\section{Logarithmic corrections to the susceptibility and magnetisation of a Kondo impurity}

\subsection*{Model and conventions}

A spin $S=1/2$ is coupled to one band of conduction electrons by an antiferromagnetic exchange $J>0$. The spin and the electrons have the same $g$ factor, so a magnetic field $B$ enters through the single energy $h=g\mu_B B$:
\begin{equation}
H=\sum_{k\sigma}\Bigl(\epsilon_k-\frac{\sigma h}{2}\Bigr)c^\dagger_{k\sigma}c_{k\sigma}-hS^z+J\,\mathbf S\cdot\mathbf s ,
\qquad
\mathbf s=\frac{1}{2N}\sum_{kk'\sigma\sigma'}c^\dagger_{k\sigma}\boldsymbol\tau_{\sigma\sigma'}c_{k'\sigma'} .
\label{eq:H}
\end{equation}
Here $\boldsymbol\tau$ are the Pauli matrices, $N\to\infty$ is the number of sites, and $\sigma=+1$ (up) labels the state whose magnetic moment points along the field. The band is flat, $N^{-1}\sum_k\to\rho\int_{-D}^{D}d\epsilon$, where $\rho$ is the density of states per site and spin. The chemical potential lies at $\epsilon=0$. The dimensionless coupling is $j=\rho J$, with $0<j\ll1$. We set $k_B=1$ until Problem 7 and write $f(\epsilon)=1/(e^{\epsilon/T}+1)$.

Let $F$ be the free energy of the system minus that of the band without the impurity. The impurity magnetisation $M$, the zero-field susceptibility $\chi=\partial M/\partial B$ and their reduced forms $m$ and $X$ are defined by
\begin{equation}
m=\frac{M}{g\mu_B}=-\frac{\partial F}{\partial h},
\qquad
X=\frac{4T\chi}{(g\mu_B)^2}=-4T\,\frac{\partial^2F}{\partial h^2}\bigg|_{h=0}.
\label{eq:def}
\end{equation}
They include the change in the polarisation of the band caused by the impurity. A free spin has $X=1$, and $m=1/2$ at $T=0$ for $h>0$. We work in the wide-band limit: terms of $m$ and $X$ that vanish as $h/D\to0$ and $T/D\to0$ are dropped.

\subsection*{Problem 1. First order in the exchange}

Find $X$, and $m$ at $T=0$, to first order in $j$.

\paragraph{Solution.}
The field polarises the unperturbed band. At the impurity site
\begin{equation}
\langle s^z\rangle_0=\frac{\rho}{2}\int_{-D}^{D}d\epsilon\,\bigl[f(\epsilon-h/2)-f(\epsilon+h/2)\bigr]=\frac{\rho h}{2}.
\end{equation}
We split the exchange into this mean field and a remainder,
\begin{equation}
J\,\mathbf S\cdot\mathbf s=\frac{jh}{2}S^z+V,
\qquad
V=JS^z\bigl(s^z-\langle s^z\rangle_0\bigr)+\frac J2\bigl(S^+s^-+S^-s^+\bigr),
\label{eq:V}
\end{equation}
and include the first term in the unperturbed Hamiltonian. The Zeeman splitting of the impurity becomes
\begin{equation}
h'=h\,(1-j/2).
\end{equation}
The unperturbed free energy is then $F^{(0)}=-T\ln[2\cosh(h'/2{T})]$, and Eq.~\eqref{eq:def} gives
\begin{equation}
2{m}^{(0)}\big|_{T=0}=1-\frac j2,
\qquad
X^{(0)}=\Bigl(1-\frac j2\Bigr)^2=1-j+\frac{j^2}{4}.
\label{eq:first}
\end{equation}
The mean of $V$ vanishes, so there is no further term of first order. The factor $1-j/2$ occurs once in the saturation moment and twice in the Curie constant. The first-order correction to $X$ is therefore twice that to $2{m}$.

\subsection*{Problem 2. The first logarithm in the magnetisation}

Compute the ground-state energy to second order in $V$ for $h>0$, and find its contribution to $m$ through order $j^3$.

\paragraph{Solution.}
In the unperturbed ground state the impurity spin is up and both spin bands are filled to the chemical potential. Let $p>0$ and $q>0$ be the energies of a particle and of a hole measured from the chemical potential, and put $D_\pm=D\pm h/2$. Up particles and holes in the down band have energies up to $D_-$. Down particles and holes in the up band have energies up to $D_+$.

Acting on the ground state, $V$ creates one particle-hole pair, $c^\dagger_{k\sigma}c_{k'\sigma'}$. There are three types of such states, with the following amplitudes and excitation energies $\Delta$:
\begin{center}
\begin{tabular}{cccccc}
type & impurity & particle & hole in band & amplitude & $\Delta$\\
\hline
I & down & up & down & $J/2N$ & $h'+p+q$\\
II & up & up & up & $J/4N$ & $p+q$\\
III & up & down & down & $-J/4N$ & $p+q$
\end{tabular}
\end{center}
The Rayleigh--Schr\"odinger formula $E^{(2)}=-\sum_n|V_{n0}|^2/\Delta_n$ gives
\begin{equation}
E^{(2)}=-\frac{j^2}{4}W(D_-,h')-\frac{j^2}{8}\int_0^{D_-}\!dp\int_0^{D_+}\!\frac{dq}{p+q},
\label{eq:E2}
\end{equation}
where
\begin{equation}
\begin{aligned}
W(A,z)&=\int_0^A\!dp\int_0^A\!\frac{dq}{z+p+q}\\
&=(2{A}+z)\ln(2{A}+z)-2(A+z)\ln(A+z)+z\ln z\\
&=A\ln4+z\Bigl[\ln\frac{2z}{A}-1\Bigr]+O(z^2/A).
\end{aligned}
\end{equation}
The last term of Eq.~\eqref{eq:E2} is smooth and even in $h$. It contributes to $m$ at order $h/D$ and is dropped. In the spin-flip term both arguments of $W$ depend on $h$. With
\begin{equation}
\ell=\ln(D/h)
\end{equation}
the total derivative is
\begin{equation}
\frac{dW}{dh}=-\ln2+\Bigl(1-\frac j2\Bigr)\ln\frac{2h'}{D}
=-\ell+\frac j2\,(\ell-1-\ln2)+O(j^2).
\end{equation}
Since $2{m}^{(2)}=-2(dE^{(2)}/dh)=(j^2/2)\,dW/dh$, we obtain
\begin{equation}
2{m}^{(2)}=-\frac{j^2}{2}\,\ell+\frac{j^3}{4}\,(\ell-1-\ln2)+O(j^4).
\label{eq:m2}
\end{equation}
The logarithm comes from spin-flip pairs with energies between $h$ and $D$. The term in $j^3$ arises from the shift of $h$ to $h'$.

\subsection*{Problem 3. The logarithms of third order}

Find all terms of order $j^3$ in $m$ at $T=0$ that grow with $\ell$.

\paragraph{Solution.}
Because $V_{00}=0$, the third-order energy is
\begin{equation}
E^{(3)}=\sum_{nn'}\frac{V_{0n'}V_{n'n}V_{n0}}{\Delta_{n'}\Delta_n},
\end{equation}
where $n$ and $n'$ are one-pair states. At this order $h'$ may be replaced by $h$. The middle factor scatters either the particle or the hole and leaves the other member of the pair unchanged. Scattering of the hole carries an extra minus sign from the anticommutation of the fermion operators. In units of $J/N$, Eq.~\eqref{eq:V} gives the elements
\begin{center}
\begin{tabular}{ccc}
transition & particle scattered & hole scattered\\
\hline
I $\to$ I & $-1/4$ & $-1/4$\\
I $\leftrightarrow$ II & $0$ & $-1/2$\\
I $\leftrightarrow$ III & $+1/2$ & $0$\\
II $\to$ II & $+1/4$ & $-1/4$\\
III $\to$ III & $-1/4$ & $+1/4$
\end{tabular}
\end{center}
Types II and III differ in both the particle and the hole, and $V$ does not connect them.

Multiplication by the two outer amplitudes gives the same product, $-(J/N)^3/16$, for each process that involves type I. Two such processes stay within type I. Four connect it with type II or III, counting both directions. Let $x$ be the energy of the unscattered member of the pair; in all six processes it ranges from $0$ to $D_-$. The integral over the energy of the scattered member turns each energy denominator into a function
\begin{equation}
G_\pm(x)=\int_0^{D_\pm}\frac{dp}{x+p}=\ln\Bigl(1+\frac{D_\pm}{x}\Bigr),
\end{equation}
with argument $x+h$ for a state of type I. Adding the four processes without spin flip, whose products are $\pm(J/4N)^3$, we find
\begin{equation}
\begin{aligned}
E^{(3)}={}&-\frac{j^3}{8}\int_0^{D_-}\!dx\,\bigl[G_-(x+h)^2+2{G}_-(x+h)G_+(x)\bigr]\\
&+2\Bigl(\frac j4\Bigr)^3\Bigl[\int_0^{D_+}\!dx\,G_-(x)^2-\int_0^{D_-}\!dx\,G_+(x)^2\Bigr].
\end{aligned}
\end{equation}
The derivatives of these integrals with respect to $D_\pm$ stay finite as $h\to0$. The dependence of $D_\pm$ on $h$ thus adds a constant times $j^3$ to $m$. To find the logarithms we may set $D_\pm=D$ and $G_\pm=G=\ln(1+D/x)$, so that
\begin{equation}
2{m}^{(3)}=\frac{j^3}{4}\bigl[K'(h)+\mathrm{const}\bigr],
\qquad
K(h)=\int_0^D dx\,\bigl[G(x+h)^2+2{G}(x+h)G(x)\bigr].
\end{equation}
Differentiation gives
\begin{equation}
K'(h)=G(D+h)^2-G(h)^2+2\int_0^D dx\,G(x)\Bigl[\frac{1}{x+h+D}-\frac{1}{x+h}\Bigr].
\end{equation}
The first term tends to a constant and the second to $-\ell^2$. In the integral we write $G(x)=\ln(D/x)+\ln(1+x/D)$. All pieces converge at $h=0$ except
\begin{equation}
\int_0^D dx\,\frac{\ln(D/x)}{x+h}=-\mathrm{Li}_2(-D/h)=\frac{\ell^2}{2}+\frac{\pi^2}{6}+O(h/D),
\end{equation}
where the inversion formula of the dilogarithm has been used. Hence $K'=-2\ell^2+\mathrm{const}$, with no term linear in $\ell$, and $2{m}^{(3)}=-j^3(\ell^2/2+\mathrm{const})$. Together with Eqs.~\eqref{eq:first} and \eqref{eq:m2} this yields
\begin{equation}
2{m}=1-\frac12\Bigl[j+j^2\ell+j^3\Bigl(\ell^2-\frac{\ell}{2}+c\Bigr)\Bigr]+O(j^4),
\label{eq:m3}
\end{equation}
where $c$ is a number independent of $h$, $D$ and $j$.

\subsection*{Problem 4. The scaling equation and its energy scale}

The successive leading terms of Eq.~\eqref{eq:m3} have the ratio $j\ell$, which is not small at low fields even when $j\ll1$. Reorganise the series in terms of a running coupling and find the energy scale on which this coupling depends.

\paragraph{Solution.}
Define the running coupling $y$ through the ground-state magnetisation,
\begin{equation}
2{m}(h)=1-\tfrac12\,y(h).
\label{eq:ydef}
\end{equation}
At a general energy $E$, with $\ell$ now standing for $\ln(D/E)$, Eq.~\eqref{eq:m3} reads
\begin{equation}
y(E)=j+j^2\ell+j^3\Bigl(\ell^2-\frac\ell2+c\Bigr)+O(j^4).
\label{eq:yser}
\end{equation}
Its derivative is $dy/d\ell=j^2+j^3(2\ell-1/2)+O(j^4)$. On the other hand, $y^2=j^2+2j^3\ell+O(j^4)$ and $y^3=j^3+O(j^4)$. When $j$ is eliminated in favour of $y$, both $\ell$ and $c$ cancel:
\begin{equation}
\frac{dy}{d\ln E}=-y^2+\frac{y^3}{2}+O(y^4).
\label{eq:rg}
\end{equation}
Through third order the rate of change of $y$ thus depends on $y$ alone, and not separately on $D$ or $j$.

We take as a premise that this property persists to all orders. More fully, the \emph{scaling premise} states that in the wide-band limit $dy/d\ln E$ has an asymptotic expansion in powers of $y(E)$ with constant coefficients, and that $X$ has such an expansion in powers of $y$ taken at a fixed multiple of $T$. The remainder in Eq.~\eqref{eq:rg} is then controlled by $y\ll1$, without a condition on $j\ell$ other than that implied by small $y$.

Inverting Eq.~\eqref{eq:rg} gives $d\ln E/dy=-1/y^2-1/(2y)+O(1)$, whose integral is
\begin{equation}
\ln\frac{E}{E_K}=\frac1y-\frac12\ln y+O(y).
\label{eq:implicit}
\end{equation}
The integration constant $E_K$ is fixed by the absence of a constant term on the right. To relate it to the parameters of the Hamiltonian, we evaluate the wide-band series \eqref{eq:yser} at $\ell=0$, where $y=j+O(j^3)$. This gives
\begin{equation}
E_K=D\sqrt j\;e^{-1/j}\,[1+O(j)].
\label{eq:EK}
\end{equation}
The exponential comes from the quadratic term of Eq.~\eqref{eq:rg} and the factor $\sqrt j$ from the cubic term. Models with different $D$ and $j$ but equal $E_K$ have the same function $y(E)$, which decreases as $E$ increases.

\subsection*{Problem 5. The susceptibility to second order}

Compute $X$ through order $j^2$, including the constant that accompanies the logarithm.

\paragraph{Solution.}
For a perturbation of zero mean, thermodynamic perturbation theory gives
\begin{equation}
F^{(2)}=-\frac12\sum_{nn'}|V_{n'n}|^2\,\frac{P_n-P_{n'}}{E_{n'}-E_n},
\end{equation}
where $E_n$ and $P_n$ are the unperturbed energies and statistical weights. At order $j^2$ we may again put $h'=h$. Let $t(\epsilon)=\tanh(\epsilon/2{T})=1-2f(\epsilon)$. The impurity is up or down with probability $[1\pm t(h)]/2$.

Consider a spin flip that takes the impurity from up to down and an electron from $(\epsilon',\downarrow)$ to $(\epsilon,\uparrow)$. Its amplitude is $J/2N$. The Zeeman energies cancel because the $g$ factors are equal, and the energy changes by $\epsilon-\epsilon'$. With $t_1=t(\epsilon-h/2)$ and $t_2=t(\epsilon'+h/2)$, the difference between the weights of the initial and final configurations is
\begin{equation}
\begin{aligned}
&\tfrac18\bigl[(1+t(h))(1+t_1)(1-t_2)-(1-t(h))(1-t_1)(1+t_2)\bigr]\\
&\qquad=\tfrac14\bigl[t_1-t_2+t(h)(1-t_1t_2)\bigr].
\end{aligned}
\end{equation}
The reverse process contributes equally and cancels the factor $1/2$ in $F^{(2)}$. A transition without spin flip in the band $\sigma$ has amplitude $\pm J/4N$ and weight difference $[t(\epsilon-\sigma h/2)-t(\epsilon'-\sigma h/2)]/2$.

We integrate term by term as principal values, using
\begin{equation}
\mathcal P\!\int_{-D}^D\frac{d\epsilon'}{\epsilon-\epsilon'}=\ln\frac{D+\epsilon}{D-\epsilon}.
\end{equation}
This function is odd in $\epsilon$, so the term with $t(h)$ alone in the numerator integrates to zero. What remains is
\begin{equation}
F^{(2)}=-\frac{3j^2}{16}\,Q(h)+\frac{j^2}{16}\,t(h)\,Y(h),
\end{equation}
with
\begin{equation}
Q(h)=\int_{-D}^D d\epsilon\;t_1\ln\frac{D+\epsilon}{D-\epsilon},
\qquad
Y(h)=\mathcal P\!\int_{-D}^D\!\int_{-D}^D d\epsilon\,d\epsilon'\,\frac{t_1t_2}{\epsilon-\epsilon'}.
\end{equation}
The function $Q$ is even in $h$; two thirds of its coefficient come from the spin flips and one third from the other transitions. Since $t''(\epsilon)$ is concentrated at $|\epsilon|\sim T$, where the logarithm equals $2\epsilon/D$ to leading order, $Q''(0)=-1/D$. The resulting term in $X$ is of order $j^2T/D$ and is dropped.

Antisymmetry under $\epsilon\leftrightarrow\epsilon'$ gives $Y(0)=0$. With $t(h)=h/2{T}+O(h^3)$, Eq.~\eqref{eq:def} then yields $X^{(2)}=-j^2Y'(0)/4$. The same interchange combines the two terms of the derivative into one, and an integration by parts in $\epsilon$ gives
\begin{equation}
Y'(0)=\mathcal P\!\iint d\epsilon\,d\epsilon'\,\frac{t(\epsilon)\,t'(\epsilon')}{\epsilon-\epsilon'}
=4\Bigl[\ln\frac DT-\langle\ln|x|\rangle\Bigr].
\end{equation}
Here $x=(\epsilon-\epsilon')/T$, and the average is taken with $\epsilon$ and $\epsilon'$ distributed independently with the normalised density $-f'=t'/2$.

To find the density $w(x)$ of $x$, differentiate the identity
\begin{equation}
\frac1T\int_{-\infty}^{\infty}d\epsilon\,f(\epsilon+xT)\,[1-f(\epsilon)]=\frac{x}{e^x-1}
\end{equation}
twice with respect to $x$ and integrate the left side by parts. The result is the even function $w(x)=(d^2/dx^2)[x/(e^x-1)]$. Two further integrations by parts give its moments in terms of the gamma and zeta functions,
\begin{equation}
\langle|x|^s\rangle=2\int_0^\infty dx\,x^s\,w(x)=2(s-1)\,\Gamma(s+1)\,\zeta(s).
\end{equation}
This holds for $s>1$ and, by analytic continuation, for $s>-1$. We differentiate at $s=0$, using $\zeta(0)=-1/2$, $\zeta'(0)=-\frac12\ln2\pi$ and $\Gamma'(1)=-\gamma$, where $\gamma$ is Euler's constant:
\begin{equation}
\langle\ln|x|\rangle=\ln2\pi-\gamma-1 .
\end{equation}
Adding $X^{(2)}$ to $X^{(0)}$ of Eq.~\eqref{eq:first}, which contains the term $j^2/4$, we arrive at
\begin{equation}
X=1-j-j^2\ln\frac{\kappa D}{T}+O(j^3),
\qquad
\kappa=\frac{e^{\gamma+3/4}}{2\pi}=0.6001.
\label{eq:X2}
\end{equation}

\subsection*{Problem 6. The asymptotic expansions}

Eliminate $D$ and $j$ from $\chi$ and $M$ in favour of one temperature $T_K$, and expand both in inverse logarithms.

\paragraph{Solution.}
By Eq.~\eqref{eq:yser}, $y(T/\kappa)=j+j^2\ln(\kappa D/T)+O(j^3)$. This is the combination that appears in Eq.~\eqref{eq:X2}, which verifies the scaling premise for $X$ at second order. The premise then gives
\begin{equation}
X=1-y(T/\kappa)+O(y^3),
\label{eq:Xy}
\end{equation}
with no term in $y^2$. We define the Kondo temperature by
\begin{equation}
T_K=\kappa E_K=\kappa D\sqrt j\;e^{-1/j}\,[1+O(j)]
\label{eq:TK}
\end{equation}
and put $L=\ln(T/T_K)$. At $E=T/\kappa$, Eq.~\eqref{eq:implicit} for $u=1/y$ becomes
\begin{equation}
u+\tfrac12\ln u=L+O(1/u).
\end{equation}
For $L\gg1$ the first approximation is $u=L$. Inserting it in the logarithm gives $u=L-\frac12\ln L+O(\ln L/L)$, and therefore
\begin{equation}
y=\frac1L+\frac{\ln L}{2L^2}+O\Bigl(\frac{\ln^2L}{L^3}\Bigr).
\label{eq:yL}
\end{equation}
Equation~\eqref{eq:Xy} now gives the susceptibility,
\begin{equation}
\frac{4T\chi}{(g\mu_B)^2}=1-\frac1L-\frac{\ln L}{2L^2}+O\Bigl(\frac{\ln^2L}{L^3}\Bigr),
\qquad L=\ln\frac{T}{T_K}.
\label{eq:chi}
\end{equation}

For the magnetisation we need $y$ at $E=h$. With $L_B=\ln(g\mu_BB/T_K)$ we have $\ln(h/E_K)=L_B+\ln\kappa$, which takes the place of $L$ in Eq.~\eqref{eq:yL}. Expanding $1/(L_B+\ln\kappa)=1/L_B-\ln\kappa/L_B^2+\dots$ and using Eq.~\eqref{eq:ydef}, we obtain at $T=0$
\begin{equation}
M=\frac{g\mu_B}{2}\Bigl[1-\frac{1}{2L_B}-\frac{\ln L_B-2\ln\kappa}{4L_B^2}+O\Bigl(\frac{\ln^2L_B}{L_B^3}\Bigr)\Bigr].
\label{eq:M}
\end{equation}

If $T_K$ is replaced by $\lambda T_K$ in the definition of $L$, the same expansion adds a term $\ln\lambda/L^2$ to Eq.~\eqref{eq:chi} and leaves the coefficients of $1/L$ and $\ln L/L^2$ unchanged. The convention \eqref{eq:TK} is thus the one for which the susceptibility has no pure $1/L^2$ term. The magnetisation, written with the same $T_K$, keeps such a term, proportional to $\ln\kappa$.

The premises of Eqs.~\eqref{eq:chi} and \eqref{eq:M} are the Hamiltonian \eqref{eq:H} with $S=1/2$ and equal $g$ factors, $0<j\ll1$, and the scaling premise. In addition, Eq.~\eqref{eq:chi} requires $B\to0$, $T\ll D$ and $L\gg1$, and Eq.~\eqref{eq:M} requires $T=0$, $h\ll D$ and $L_B\gg1$.

\subsection*{Problem 7. A spin-1/2 model for Ce in LaB$_6$}

A fraction $x_{\mathrm{Ce}}=0.005$ of the La sites of LaB$_6$ is occupied by Ce. Represent the Ce ions by independent impurities described by Eq.~\eqref{eq:H}, with an assumed spin $1/2$ and the assumed parameters $g=2$, $T_K=1$~K and $D=1$~eV. The host has the cubic CaB$_6$ structure, with one La site per cell and the compiled lattice constant $a=4.15692$~\AA\ (Tsubota 2017), which we take as independent of temperature and Ce content.

(a) Find the coupling $j$. (b) Evaluate the impurity susceptibility from 5~K to 100~K and examine the condition $L\gg1$. (c) Find the ground-state moment at $B=30$~T.

\paragraph{Solution.}
We restore $k_B$ and use SI units. The host enters through its density of sites, and all the results below are those of the assumed model.

(a) Equation~\eqref{eq:TK}, without its correction of order $j$, becomes
\begin{equation}
\frac1j-\frac12\ln j=\ln\frac{\kappa D}{k_BT_K}=8.85,
\end{equation}
with the solution $j=0.128$. At the highest temperature considered, the wide-band parameter is $k_BT/D=0.0086$.

(b) The impurity density is $n=x_{\mathrm{Ce}}/a^3=0.0696$~nm$^{-3}$. The impurities contribute the dimensionless volume susceptibility
\begin{equation}
\chi_V=\mu_0n\chi=\frac{C}{T}\,X,
\qquad
C=\frac{\mu_0n(g\mu_B)^2}{4k_B}=0.545\ \mathrm{mK}.
\end{equation}
The table lists the two corrections in Eq.~\eqref{eq:chi}, the values of $X$ and $\chi_V$ obtained by truncating the series after them, and the first omitted power of $1/L$.
\begin{center}
\begin{tabular}{ccccccc}
$T$ (K) & $L$ & $1/L$ & $\ln L/(2L^2)$ & $X$ & $10^6\chi_V$ & $1/L^3$\\
\hline
5 & 1.61 & 0.621 & 0.092 & 0.287 & 31.3 & 0.240\\
10 & 2.30 & 0.434 & 0.079 & 0.487 & 26.5 & 0.082\\
20 & 3.00 & 0.334 & 0.061 & 0.605 & 16.5 & 0.037\\
50 & 3.91 & 0.256 & 0.045 & 0.700 & 7.63 & 0.017\\
100 & 4.61 & 0.217 & 0.036 & 0.747 & 4.07 & 0.010
\end{tabular}
\end{center}
At 5~K, $L=1.61$ and $1/L^3$ exceeds half of the truncated $X$. The premise $L\gg1$ is not met there, so the first row is a value of the truncated series and does not determine the model's susceptibility. In the rows from 20~K upwards, $1/L^3$ is below a tenth of $X$. The approach to the Curie law is logarithmically slow: at 100~K the series still lies 25 per cent below the free-spin value.

At 20~K the parameter of the unsummed series is $j\ln(\kappa D/k_BT)=0.75$. Equation~\eqref{eq:X2} alone gives $X=0.776$ at this temperature, against 0.605 from Eq.~\eqref{eq:chi}, in which the higher powers of the logarithm have been summed.

How much does summing the logarithms change the susceptibility across this temperature range? The figure compares $X$ from Eq.~\eqref{eq:chi}, truncated after one and after two corrections, with the second-order result \eqref{eq:X2}, for $T_K=1$~K and $D=1$~eV, that is $j=0.128$. The summed curves lie below the second-order one throughout, and the gap widens on cooling, although towards 5~K the condition $L\gg1$ fails and their steep fall shows only the behaviour of the truncated series.

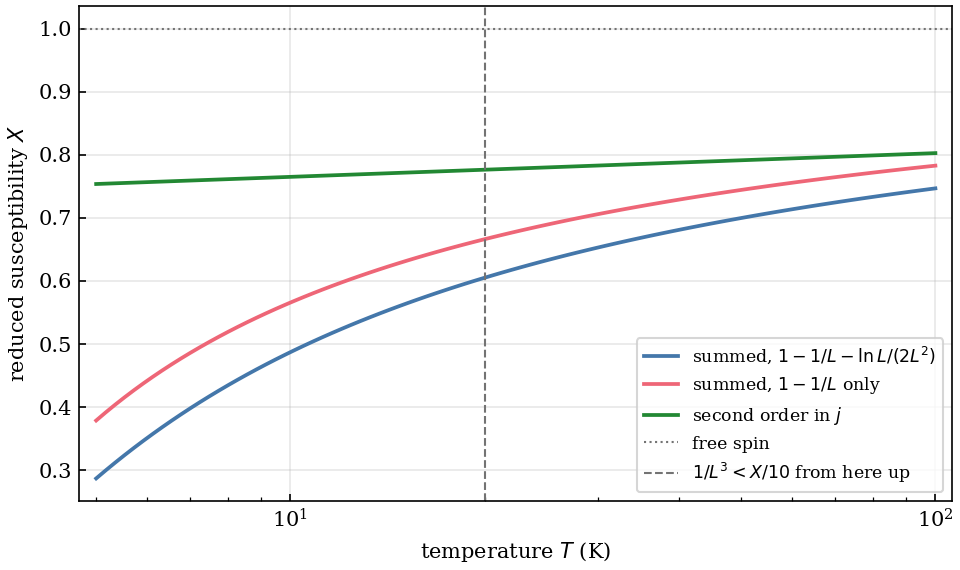

(c) At 30~T the Zeeman energy is $g\mu_BB/k_B=40.3$~K, so that $L_B=3.70$. The two corrections in Eq.~\eqref{eq:M} are
\begin{equation}
\frac{1}{2L_B}=0.135,
\qquad
\frac{\ln L_B-2\ln\kappa}{4L_B^2}=0.043.
\end{equation}
To this order the ground-state moment is $M=0.82\,\mu_B$ per impurity, and the magnetisation density is $nM=530$~A/m. A free spin at 5~K in the same field falls short of saturation by $1-\tanh(g\mu_BB/2{k_B}T)$, which is 0.063 per cent. The exchange with the band keeps the moment of the model 18 per cent below saturation even at $T=0$.